# Time dilation of a trapped atom: the Bakamjian–Thomas construction without isolation

An atom that moves with speed $v\ll c$ has its transition frequency lowered by the fraction $v^2/2c^2$. The Bakamjian–Thomas construction derives this shift from the symmetry of an **isolated** system, one on which no external force acts. An atom in an optical lattice breaks that assumption, because the standing light wave holds it in a potential well. Dropping the assumption leaves the form of the shift intact but changes the mean square velocity that enters it.

## Conventions

Energies, momenta and times refer to the laboratory frame, in which the lattice is at rest. The atom consists of a fixed number of particles. Its total momentum is $\mathbf P$, its centre position (the Newton–Wigner position) is $\mathbf X$, and its angular momentum about that centre, the spin, is $\mathbf j$. With the commutator $[A,B]=AB-BA$, these operators obey $[X_a,P_b]=i\hbar\delta_{ab}$. The spin obeys the angular momentum commutation rules and commutes with $\mathbf X$ and $\mathbf P$.

We follow two internal levels, a ground level $g$ and an excited level $e$. The rest mass in $g$ is $m$. At rest the levels are separated by the energy $\Delta=2\pi\hbar\nu_0$.

The frequency $\nu$ of a moving atom is defined as the energy difference between $e$ and $g$ **in the same state of motion**, divided by $2\pi\hbar$. For a free atom this means the same momentum, and for a trapped atom the same motional quantum numbers. The shift is $\delta\nu=\nu-\nu_0$.

At temperature $T$ the atoms are taken to be independent, with their motional states populated according to the Boltzmann weights of level $g$. An overbar denotes the mean over these populations.

## The isolated atom

### Adding an interaction without losing the symmetry

Relativistic symmetry is expressed by ten operators, called generators. The Hamiltonian $H$ generates time translations, $\mathbf P$ space translations, $\mathbf J$ rotations, and $\mathbf K$ boosts, which are changes to a uniformly moving frame. Their commutation rules form the Poincaré algebra.

For constituents that do not interact, the generators at time zero can be written with $\mathbf P$, $\mathbf X$, $\mathbf j$ and the invariant mass operator $M=M_0$:

$$
H=\sqrt{P^2c^2+M^2c^4},\qquad \mathbf J=\mathbf X\times\mathbf P+\mathbf j,
$$

$$
\mathbf K=\frac{\mathbf XH+H\mathbf X}{2c^2}-\frac{\mathbf j\times\mathbf P}{Mc^2+H}. \tag{1}
$$

The operator $M_0$ describes the internal motion and commutes with $\mathbf P$, $\mathbf X$ and $\mathbf j$. It therefore behaves as a number in every commutator between the generators. Any other positive operator with this property gives the same algebra. The Bakamjian–Thomas construction makes the replacement

$$
M=M_0+V,\qquad [V,\mathbf P]=[V,\mathbf X]=[V,\mathbf j]=0, \tag{2}
$$

where $Vc^2$ is the interaction energy, $M$ is required to be positive, and $\mathbf P$, $\mathbf X$ and $\mathbf j$ remain those of the free constituents. For example, $[X_a,H]=i\hbar c^2P_a/H$ holds for any such $V$. The spin term in $\mathbf K$ commutes with $H$ and $\mathbf P$, so that

$$
[K_a,H]=i\hbar P_a,\qquad [K_a,P_b]=i\hbar\,\delta_{ab}\,\frac{H}{c^2},
$$

as for the free constituents.

### The frequency shift

Write $Mc^2=mc^2+h$. Here $h$ is the internal Hamiltonian, with eigenvalue $0$ in $g$ and $\Delta$ in $e$, so the binding energy of the ground level is counted in $m$. For $\Delta\ll mc^2$ and $P\ll mc$, expanding $H$ through order $1/c^2$ gives

$$
H=mc^2+h+\frac{P^2}{2m}-\frac{hP^2}{2m^2c^2}-\frac{P^4}{8m^3c^2}. \tag{3}
$$

The fourth term couples the internal state to the motion. It expresses that the excited atom is heavier by $\Delta/c^2$ and so has less kinetic energy at the same momentum. The last term is the same in both levels and cancels from their difference. The gap at momentum $\mathbf P$ is thus $\Delta\,(1-P^2/2m^2c^2)$, and with $v=P/m$,

$$
\frac{\delta\nu}{\nu_0}=-\frac{v^2}{2c^2}. \tag{4}
$$

A free gas has a Maxwell distribution of momenta, with a mean kinetic energy of $k_BT/2$ per axis. The mean shift of isolated atoms is then

$$
\left(\frac{\overline{\delta\nu}}{\nu_0}\right)_{\rm free}=-\frac{3k_BT}{2mc^2}. \tag{5}
$$

## Where isolation enters

Isolation was used twice. First, the Hamiltonian in (1) does not contain $\mathbf X$, so it commutes with $\mathbf P$. That allowed each stationary state to carry a sharp momentum, and gave the $v$ in (4) its meaning. Second, the motional energy was the continuous function $P^2/2m$. That turned the Boltzmann weights into the Maxwell distribution behind (5).

To drop the assumption, add an external potential:

$$
H'=H+U(\mathbf X),\qquad U(\mathbf X)=u(X_x)+u(X_y)+u(X_z). \tag{6}
$$

We take $U$ to be static, to be the same for both internal levels, and to have the same smooth profile $u$ along the three axes. The profile is either confining or periodic. Now

$$
[P_a,H']=-i\hbar\,\frac{\partial U}{\partial X_a},
$$

which is not zero. The Poincaré algebra requires momentum and Hamiltonian to commute, so the atom's generators no longer satisfy it when $H'$ replaces $H$. The stationary states lose their sharp momentum.

One part of the construction survives. By (2), $M$ commutes with both $\mathbf X$ and $\mathbf P$, and hence with $H'$. The internal levels remain well defined, and each has its own motional problem with its own mass.

## The shift in a trap

Define the small parameter $\epsilon=\Delta/mc^2$. The $P^4$ term of (3) again moves both levels equally at order $1/c^2$, so we omit it from the gap. Apart from the rest energies, what remains separates into three identical one-dimensional problems. With $X$ and $P_x$ the position and momentum along one axis, their Hamiltonians are

$$
H_g=\frac{P_x^2}{2m}+u(X),\qquad H_e=(1-\epsilon)\frac{P_x^2}{2m}+u(X). \tag{7}
$$

Let $|n\rangle$ be an eigenstate of $H_g$ with energy $E_n$, and let $W_n=\langle n|P_x^2/2m|n\rangle$ be its mean kinetic energy. First-order perturbation theory in $\epsilon$ puts the corresponding eigenvalue of $H_e$ at $E_n-\epsilon W_n$. Adding the three axes and dividing by $\Delta$ gives

$$
\frac{\delta\nu}{\nu_0}=-\frac{W_{n_x}+W_{n_y}+W_{n_z}}{mc^2}=-\frac{\langle P^2\rangle}{2m^2c^2}. \tag{8}
$$

Equation (4) therefore carries over, with $v^2$ replaced by the expectation value $\langle P^2\rangle/m^2$. The effect of the trap lies in the value of that expectation.

The kinetic energy can be found without wave functions. By the Hellmann–Feynman theorem, the derivative of an eigenvalue with respect to a parameter equals the expectation value of the derivative of the Hamiltonian. Taking the mass as the parameter, at fixed $u$, gives $W_n=-m\,\partial E_n/\partial m$.

For the thermal mean, introduce the partition function $Z$ and the free energy $F$ of one axis:

$$
Z=\sum_n e^{-E_n/k_BT},\qquad F=-k_BT\ln Z.
$$

Differentiating shows that $\partial F/\partial m$ is the Boltzmann mean of $\partial E_n/\partial m$. The mean kinetic energy per axis is thus

$$
W=-m\left(\frac{\partial F}{\partial m}\right)_{T,\,u}, \tag{9}
$$

and the mean shift is

$$
\frac{\overline{\delta\nu}}{\nu_0}=-\frac{3W}{mc^2}=-\frac{3k_BT}{2mc^2}\,G,\qquad G=\frac{2W}{k_BT}. \tag{10}
$$

The factor $G$ is the ratio of the trapped shift to the free shift (5). The relative correction due to the trap is $G-1$.

## The first correction

For classical motion, the partition function is a momentum integral times a position integral:

$$
Z_{\rm cl}=\sqrt{\frac{mk_BT}{2\pi\hbar^2}}\int e^{-u(X)/k_BT}\,dX.
$$

For a periodic profile the integral runs over one period. It does not contain the mass, so (9) gives $W=k_BT/2$ and $G=1$ whatever the shape of the trap. A trap leaves the mean shift of classically moving atoms unchanged, and the first correction has to come from the quantization of the motion.

For a smooth potential, the Wigner–Kirkwood expansion gives the partition function in powers of $\hbar^2$:

$$
Z=Z_{\rm cl}\left[1-\frac{\hbar^2\langle u''\rangle_{\rm cl}}{24\,m\,(k_BT)^2}+O(\hbar^4)\right].
$$

Here $\langle u''\rangle_{\rm cl}$ is the curvature of the potential, averaged with the classical weight $e^{-u/k_BT}$. The free energy gains the term $\hbar^2\langle u''\rangle_{\rm cl}/(24\,mk_BT)$. This term is proportional to $1/m$, so the operation $-m\,\partial/\partial m$ returns it unchanged, and $W$ gains the same amount. Through order $\hbar^2$,

$$
G=1+\frac{\hbar^2\langle u''\rangle_{\rm cl}}{12\,m\,(k_BT)^2},
$$

$$
\frac{\overline{\delta\nu}}{\nu_0}=-\frac{3k_BT}{2mc^2}-\frac{\hbar^2\langle u''\rangle_{\rm cl}}{8\,m^2c^2\,k_BT}. \tag{11}
$$

The last term is the first correction from dropping isolation. Its sign follows from an integration by parts, whose boundary terms vanish for a confining or periodic profile:

$$
\langle u''\rangle_{\rm cl}=\frac{\langle (u')^2\rangle_{\rm cl}}{k_BT}\ge 0.
$$

At this order, the trap pushes the frequency further down.

## The correction in an optical lattice

Model the lattice by

$$
u(X)=U_0\sin^2kX,\qquad k=\frac{2\pi}{\lambda_L},
$$

where $U_0$ is the depth and $\lambda_L$ the wavelength of the lattice light. The natural energy unit is the recoil energy $E_r=\hbar^2k^2/2m$. Near a minimum,

$$
u(X)=U_0k^2X^2-\tfrac13U_0k^4X^4+\dots
$$

The quadratic term defines an oscillator with angular frequency $\omega$. Its level spacing, and the ratio of that spacing to the thermal energy, are

$$
\hbar\omega=2\sqrt{U_0E_r},\qquad \xi=\frac{\hbar\omega}{k_BT}.
$$

For the closed formulas we assume a deep lattice, $\hbar\omega\ll U_0$ and $k_BT\ll U_0$, and treat each well separately. No condition is placed on $\xi$.

### Harmonic well

In the quadratic well $u''=m\omega^2$, so the first correction (11) reads

$$
G=1+\frac{\xi^2}{12}. \tag{12}
$$

For this well the expansion can be summed to all orders. The levels $E_n=\hbar\omega(n+\tfrac12)$ make $Z$ a geometric series, with $F=k_BT\ln[2\sinh(\xi/2)]$. At fixed $U_0$ and $k$, the ratio $\xi$ is proportional to $m^{-1/2}$, so $-m\,\partial/\partial m$ acts on it as $(\xi/2)\,\partial/\partial\xi$. With the abbreviation $C=\coth(\xi/2)$, equation (9) gives

$$
W=\frac{\hbar\omega}{4}\,C,\qquad G=\frac{\xi}{2}\coth\frac{\xi}{2}. \tag{13}
$$

Expanding (13) for small $\xi$ reproduces (12). For large $\xi$, the kinetic energy tends to the zero-point value $\hbar\omega/4$.

### Quartic term

The oscillator states have the fourth moment

$$
\langle n|X^4|n\rangle=3\left(\frac{\hbar}{2m\omega}\right)^2(2n^2+2n+1).
$$

Since $k^2\hbar/2m\omega=E_r/\hbar\omega$ and $(\hbar\omega)^2=4U_0E_r$, first-order perturbation theory in the quartic term gives

$$
E_n=\hbar\omega\left(n+\tfrac12\right)-\frac{E_r}{4}\,(2n^2+2n+1).
$$

To the same order, the free energy changes by the mean of this level shift over the harmonic populations. These form a geometric distribution with $\bar n=1/(e^\xi-1)$ and $\overline{n^2}=2\bar n^2+\bar n$. The mean of $2n^2+2n+1$ is therefore $(2\bar n+1)^2=C^2$, and

$$
F=k_BT\ln\left[2\sinh\frac{\xi}{2}\right]-\frac{E_r}{4}\,C^2.
$$

Both $E_r\propto 1/m$ and $C$ depend on the mass. Using $dC/d\xi=-(C^2-1)/2$ in (9) gives

$$
W=\frac{\hbar\omega}{4}\,C-\frac{E_r}{4}\left[C^2-\frac{\xi}{2}\,C\,(C^2-1)\right]. \tag{14}
$$

### Full sinusoidal potential

The expansion of the well can be tested by solving $H_g$ with the full profile. By Bloch's theorem, its eigenstates are sums of plane waves $e^{i(2l+q)kX}$ with integer $l$. The value $q=0$ is the centre of the Brillouin zone and $q=1$ its edge. In this basis the matrix of $H_g$ is

$$
(H_g)_{ll'}=\left[E_r(2l+q)^2+\frac{U_0}{2}\right]\delta_{ll'}-\frac{U_0}{4}\left(\delta_{l,l'+1}+\delta_{l+1,l'}\right). \tag{15}
$$

We keep $l$ from $-10$ to $10$ and form $F$ from the eight lowest eigenvalues at a given $q$. The mass appears in (15) through $E_r$, so (9) becomes $W=E_r\,\partial F/\partial E_r$, which we evaluate by a central difference.

## Size for strontium-87 at one microkelvin

The given quantities are the mass of a $^{87}$Sr atom, taken as 87 amu, and the temperature, 1 μK. The remaining inputs are assumed parameters of a model: a lattice wavelength of 800 nm, a depth of 100 recoil energies along each axis, and a transition frequency of 430 THz. The trapped shifts below belong to this model. By (10), the fractional shifts do not depend on the assumed $\nu_0$.

| Quantity | Value |
|---|---|
| Recoil energy, $E_r/2\pi\hbar$ | 3.58 kHz |
| Thermal energy, $k_BT/2\pi\hbar$ | 20.8 kHz |
| Trap frequency, $\omega/2\pi$ | 71.7 kHz |
| $\xi=\hbar\omega/k_BT$ | 3.44 |
| $\hbar\omega/U_0$ | 0.20 |
| $k_BT/U_0$ | 0.058 |
| $\epsilon=\Delta/mc^2$ | 2.2 × 10⁻¹¹ |
| $\langle P^2\rangle/m^2c^2$, thermal mean in the lattice | 5.6 × 10⁻²¹ |

The last two entries are the expansion parameters of (3), and both are far below one. The level spacing exceeds the thermal energy, so $\xi$ is not a small parameter. The successive treatments give:

| Treatment | $G$ | $\overline{\delta\nu}/\nu_0$ | $\overline{\delta\nu}$ in Hz |
|---|---|---|---|
| Isolated atom, (5) | 1 | −1.60 × 10⁻²¹ | −6.86 × 10⁻⁷ |
| First correction, harmonic well, (12) | 1.986 | −3.17 × 10⁻²¹ | −1.36 × 10⁻⁶ |
| Harmonic well, all orders, (13) | 1.834 | −2.92 × 10⁻²¹ | −1.26 × 10⁻⁶ |
| With quartic term, (14) | 1.758 | −2.80 × 10⁻²¹ | −1.21 × 10⁻⁶ |
| Full profile, (15), $q=0$ | 1.754 | −2.80 × 10⁻²¹ | −1.20 × 10⁻⁶ |

At the zone edge, (15) gives $G$ = 1.754, so the choice between zone centre and zone edge does not affect the comparison. The closed formula (14) differs from the solution for the full profile by 0.19 percent.

**Dropping isolation increases the magnitude of the shift by 75 percent in this model.** The correction to $\overline{\delta\nu}/\nu_0$ is −1.20 × 10⁻²¹, or −5.17 × 10⁻⁷ Hz at the assumed transition frequency. The first correction $\xi^2/12$ predicts an increase of 99 percent, which has the right sign but is too large. Summing the harmonic series lowers it to 83 percent, and the quartic term lowers it further, to 76 percent.

The trap also changes how the shift responds to cooling. The free result (5) vanishes as $T\to0$. In (14), $C\to1$ and $\xi(C^2-1)\to0$ in that limit, which leaves

$$
\frac{\overline{\delta\nu}}{\nu_0}\;\to\;-\frac{3\,(\hbar\omega-E_r)}{4mc^2}. \tag{16}
$$

For the model this limit is −2.61 × 10⁻²¹, which is 93 percent of the value that (14) gives at the stated temperature. Cooling to absolute zero would thus remove less than a tenth of the shift.

The approach to the limit (16) is shown in the figure, which plots the magnitude of the mean fractional shift against temperature for the five treatments, at a fixed depth of 100 recoil energies and a lattice wavelength of 800 nm. On cooling, the shift of the isolated atom falls in proportion to $T$, while (14) and the full profile nearly coincide and level off at the value set by the zero-point motion, with the harmonic well slightly above them. The first correction (12) follows the harmonic result at the warm end but grows as $1/T$ at the cold end, where $\xi$ is large and the expansion fails.

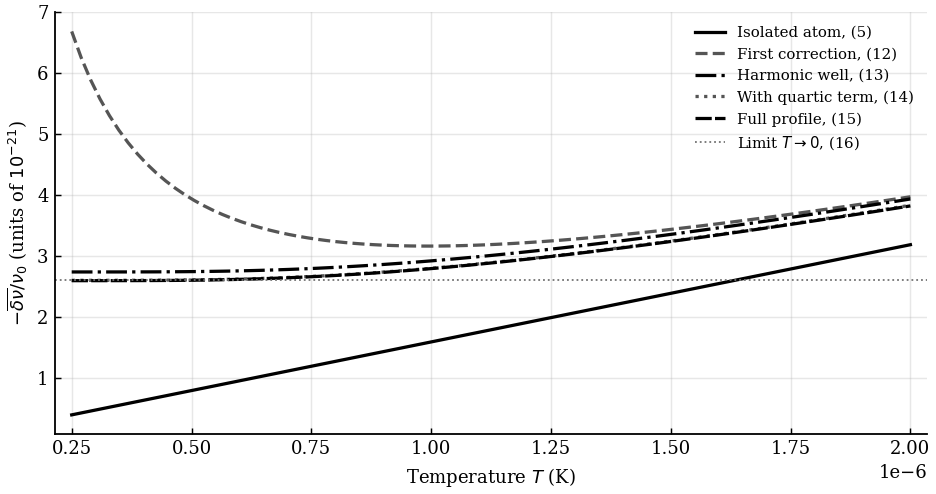

The depth, which is absent from (5), now controls the shift through $\omega\propto\sqrt{U_0}$. Making the lattice four times deeper at the same temperature doubles $\omega$. Equation (14) then gives $G$ = 3.36 and a mean fractional shift of −5.36 × 10⁻²¹.

## Range of validity

Equations (8) to (10) hold through order $1/c^2$, for $\Delta\ll mc^2$ and $\langle P^2\rangle\ll m^2c^2$. They rest on a static, separable potential that is added to the Bakamjian–Thomas Hamiltonian and is identical for both internal levels, and they describe transitions that keep the motional quantum numbers. The thermal means assume independent atoms with Boltzmann populations. Equation (11) further assumes a smooth potential and keeps the terms through order $\hbar^2$. Equations (13), (14) and (16) assume separate deep wells, with $\hbar\omega\ll U_0$ and $k_BT\ll U_0$, and (14) and (16) keep the quartic term to first order.